# Hartree-exchange-correlation potential of a single interacting level

An electron trap in a gate oxide faces an electrode with chemical potential $\mu$ and temperature $T$. Model the trap as one orbital with two spin states, under these premises:

- An electron in the orbital has energy $v$, whatever its spin.
- Two electrons in the orbital repel each other with energy $U>0$.
- The trap exchanges electrons with the electrode, but the coupling is so weak that it leaves the energies unchanged. The trap is then in grand canonical equilibrium.
- The surrounding lattice is rigid, so $v$ and $U$ do not depend on the occupation.

Density functional theory replaces this interacting level by a non-interacting one, the Kohn-Sham level, with the same mean occupation $N$ at the same $T$ and $\mu$. Its energy is written $v_s=v+v_{\rm Hxc}$. The goal is the function $v_{\rm Hxc}(N)$, the Hartree-exchange-correlation potential.

Three abbreviations are used throughout, with $k$ the Boltzmann constant:

$$y=e^{-(v-\mu)/kT},\qquad g=e^{-U/kT},\qquad x=N-1 .$$

Since $U>0$ and $T>0$, $g$ lies between 0 and 1. Each time you meet **Predict**, cover the lines below it and commit to an answer first.

## Problem 1. From level energy to occupation

Find $N$ as a function of $y$ and $g$. Show that each $N$ between 0 and 2 belongs to one value of $y$.

**Predict:** how many states does the trap have, and which of them carries the factor $g$?

### Solution

There are four states: empty, spin up, spin down and doubly occupied. A state with energy $E$ and $M$ electrons has the weight $e^{-(E-\mu M)/kT}$. The weights are

$$1,\quad y,\quad y,\quad g\,y^2 ,$$

because the doubly occupied state has energy $2v+U$. Their sum is $Z=1+2y+gy^2$. Weighting each state with its electron number gives

$$N=\frac{2y+2gy^2}{1+2y+gy^2}.$$

For the second part, differentiate with respect to $\ln y$. Each weight is proportional to $y^M$, so the derivative brings down one more factor $M$:

$$\frac{dN}{d\ln y}=\langle M^2\rangle-\langle M\rangle^2 .$$

This is the variance of the electron number. It is positive, since states with different $M$ all have non-zero weight. So $N$ rises strictly with $y$, from 0 for $y\to0$ to 2 for $y\to\infty$, and each $N$ in between occurs once.

That is what makes a density functional possible here: at given $T$ and $U$, the occupation fixes $v-\mu$.

## Problem 2. From occupation back to level energy

Solve the result of Problem 1 for $y$.

**Predict:** the equation will be quadratic. Which sign of the square root will survive, and why?

### Solution

Multiply by the denominator and collect powers of $y$:

$$g(2-N)\,y^2+2(1-N)\,y-N=0 .$$

With $N=1+x$ this reads

$$g(1-x)\,y^2-2x\,y-(1+x)=0 .$$

The product of the two roots is $-(1+x)/[g(1-x)]$, which is negative for $-1<x<1$. One root is therefore positive and the other negative. As $y$ is an exponential, the positive root is the one needed:

$$y=\frac{x+s}{g(1-x)},\qquad s=\sqrt{x^2+g(1-x^2)} .$$

The plus sign is right because $s>|x|$.

## Problem 3. The non-interacting partner

Find the Kohn-Sham level energy $v_s$ that gives the same $N$, and from it $v_{\rm Hxc}$.

**Predict:** the partner has no repulsion. What becomes of $g$ in its occupation formula?

### Solution

Without repulsion $g$ is replaced by 1. With $y_s=e^{-(v_s-\mu)/kT}$ the formula of Problem 1 becomes

$$N=\frac{2y_s+2y_s^2}{(1+y_s)^2}=\frac{2y_s}{1+y_s},$$

which is twice the Fermi function. Solving for $y_s$ gives

$$y_s=\frac{N}{2-N}=\frac{1+x}{1-x}.$$

**Predict:** you now hold $y$ and $y_s$ for the same $N$. Which combination of them is $v_{\rm Hxc}$?

From the definitions, $v=\mu-kT\ln y$ and $v_s=\mu-kT\ln y_s$. The difference is

$$v_{\rm Hxc}=v_s-v=kT\ln\frac{y}{y_s}=kT\ln\frac{x+s}{g(1+x)} .$$

The factor $1-x$ has cancelled. Since $-kT\ln g=U$,

$$\boxed{\,v_{\rm Hxc}(N)=U+kT\ln\frac{x+\sqrt{x^2+e^{-U/kT}(1-x^2)}}{1+x}\,,\qquad x=N-1\,}$$

The chemical potential has dropped out as well. The potential depends on $N$, $U$ and $T$.

## Problem 4. Bounds, symmetry and midpoint

Show that $v_{\rm Hxc}$ rises strictly from 0 to $U$ as $N$ goes from 0 to 2. Then find its value at $N=1$.

**Predict:** guess the midpoint value before calculating. What symmetry would guarantee it?

### Solution

For the rise, return to $y$. Problem 1 gives $2-N=(2+2y)/Z$, so

$$\frac{1}{y_s}=\frac{2-N}{N}=\frac{1+y}{y(1+gy)},\qquad v_{\rm Hxc}=kT\ln\frac{y}{y_s}=kT\ln\frac{1+y}{1+gy}.$$

The fraction $(1+y)/(1+gy)$ has the derivative $(1-g)/(1+gy)^2>0$, and it runs from 1 at $y\to0$ to $1/g$ at $y\to\infty$. As $N$ rises strictly with $y$, the potential rises strictly with $N$, from 0 to $kT\ln(1/g)=U$.

For the symmetry, use the product

$$(s+x)(s-x)=s^2-x^2=g(1-x)(1+x).$$

It turns the boxed formula into a second form:

$$v_{\rm Hxc}=kT\ln\frac{1-x}{s-x}.$$

Now replace $x$ by $-x$ in this second form. As $s$ is even in $x$, the result is $kT\ln[(1+x)/(s+x)]$, which is $U$ minus the boxed expression. Hence

$$v_{\rm Hxc}(1+x)+v_{\rm Hxc}(1-x)=U .$$

At $x=0$ both terms are equal, so $v_{\rm Hxc}(1)=U/2$ at every temperature $T>0$.

## Problem 5. How sharp is the rise?

Find the slope of $v_{\rm Hxc}$ at $N=1$. Find also the occupations between which the potential climbs from $U/4$ to $3U/4$.

**Predict:** will cooling make the slope at the midpoint larger or smaller?

### Solution

Differentiating $s$ gives $ds/dx=x(1-g)/s$, which vanishes at $x=0$, where $s=\sqrt g$. The slope is therefore

$$\left.\frac{dv_{\rm Hxc}}{dN}\right|_{N=1}=kT\left(\frac{1}{\sqrt g}-1\right)=kT\left(e^{U/2kT}-1\right).$$

Expanding the exponential gives $U/2+U^2/(8kT)+\dots$ with positive terms, and every term after the first grows on cooling. So the slope grows on cooling.

For the interval, set $v_{\rm Hxc}=3U/4$ in the boxed formula and write $q=e^{-U/4kT}$, so that $g=q^4$. The condition is

$$x+s=q(1+x).$$

**Predict:** what should you isolate before squaring?

Isolate $s=q(1+x)-x$ and square. The terms $x^2$ cancel, and a factor $1+x$ divides out:

$$q^4(1-x)=q^2(1+x)-2qx .$$

This is linear in $x$. Collecting terms and dividing by $q(1-q)$ leaves

$$x_{1/2}=\frac{q(1+q)}{2+q+q^2}.$$

Squaring has introduced no false solution: Problem 4 guarantees one occupation with $v_{\rm Hxc}=3U/4$, that occupation satisfies the squared equation, and the squared equation has a single root. By the symmetry, $U/4$ is reached at $-x_{1/2}$. The middle half of the rise thus occupies $1-x_{1/2}<N<1+x_{1/2}$.

## Problem 6. The limit of zero temperature

Keep $N$ fixed and let $T\to0$. What shape does $v_{\rm Hxc}(N)$ take, and what does its height mean?

**Predict:** sketch the curve from what you know about its midpoint and its slope.

### Solution

As $T\to0$, $g\to0$ and $s\to|x|$. Treat the two sides separately, each with the form whose logarithm stays finite.

- For $0<x<1$, use the boxed form. The fraction tends to $2x/(1+x)$, its logarithm is finite, and the factor $kT$ removes it. So $v_{\rm Hxc}\to U$.
- For $-1<x<0$, use the second form. The fraction tends to $(1-x)/(2|x|)$, again with a finite logarithm. So $v_{\rm Hxc}\to0$.

The limit is a step of height $U$ at $N=1$, with the value $U/2$ kept at the step itself.

How does the potential approach this step on cooling? The plot shows $v_{\rm Hxc}/U$ against $N$ for three fixed values of $U/kT$, where a larger value means a lower temperature at the same $U$. All curves cross at $N=1$ at half the full height, and as $U/kT$ grows the rise there steepens, while the curve moves closer to 0 on the left and to 1 on the right.

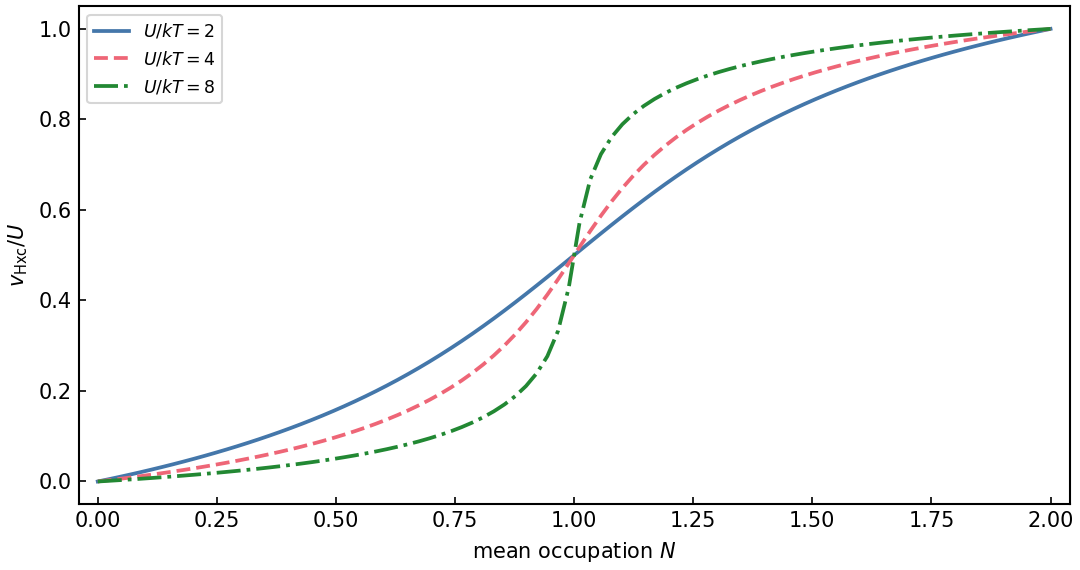

**Predict:** which energy difference of the trap equals this height?

Compare the energies $E_0=0$, $E_1=v$ and $E_2=2v+U$ of the trap with zero, one and two electrons. Starting from one electron, the ionisation energy is $I=E_0-E_1=-v$ and the electron affinity is $A=E_1-E_2=-v-U$. Their difference, the fundamental gap, is

$$I-A=U .$$

In the Kohn-Sham system with one electron, the second electron enters the same level with the opposite spin at no extra cost, so its gap is zero. The jump of the potential supplies the whole gap. It is the derivative discontinuity. If the Hartree part is taken as $UN/2$, which is continuous in $N$, the jump belongs entirely to the exchange-correlation part.

## Problem 7. A gate-oxide trap at room temperature

Give the model trap an assumed repulsion $U=$ 0.3 eV and let $T=$ 300 K.

(a) Calculate the slope at $N=1$ and the width of the rise.

(b) Tabulate $v_{\rm Hxc}(N)$.

(c) A gate voltage shifts the trap level from 0.10 eV to 0.20 eV below $\mu$. How far does the Kohn-Sham level move?

**Predict:** for (c), will the Kohn-Sham level follow the trap level, or stay behind?

### Solution

**(a)** The thermal energy is $kT=$ 25.9 meV, so $U/kT=$ 11.6 and $g=$ 9.12 × 10⁻⁶. The slope at the midpoint is 8.53 eV per electron. With $q=$ 0.0550, Problem 5 gives $x_{1/2}=$ 0.0282. The potential climbs from $U/4$ to $3U/4$ between $N=$ 0.972 and $N=$ 1.028.

**(b)** The boxed formula gives:

| $N$ | $v_{\rm Hxc}$ (meV) |
|---|---|
| 0.5 | 10.5 |
| 0.9 | 44.1 |
| 1 | 150 |
| 1.1 | 256 |
| 1.5 | 290 |

Check the symmetry yourself: entries at equal distances from $N=1$ add up to $U$, apart from rounding.

**(c)** For each position of the trap level, calculate $y$, then $N$ from Problem 1, then $v_{\rm Hxc}$ from the boxed formula. The Kohn-Sham level follows as $v_s=v+v_{\rm Hxc}$.

| Trap level below $\mu$ (eV) | $N$ | $v_{\rm Hxc}$ (meV) | $v_s-\mu$ (meV) |
|---|---|---|---|
| 0.10 | 0.9899 | 101 | 0.523 |
| 0.20 | 1.0101 | 199 | −0.523 |

The trap level moves down by 100 meV, while the Kohn-Sham level moves down by 1.05 meV, less than a fiftieth of that. It stays behind, close to $\mu$.

**Predict:** could you have found $N$ without the four-state formula, from the Kohn-Sham level alone?

Yes. Solve the self-consistency condition

$$N=\frac{2}{e^{\,[v+v_{\rm Hxc}(N)-\mu]/kT}+1}.$$

The right-hand side falls as $N$ rises, because $v_{\rm Hxc}$ rises with $N$, so there is a single solution. For the trap level 0.10 eV below $\mu$ it is $N=$ 0.9899, the value in the table. The steep rise of $v_{\rm Hxc}$ near $N=1$ takes up the shift of the trap level: a small change of $N$ changes the potential by nearly the amount that the gate removes. In this way a non-interacting level reproduces the occupation plateau that the repulsion $U$ creates.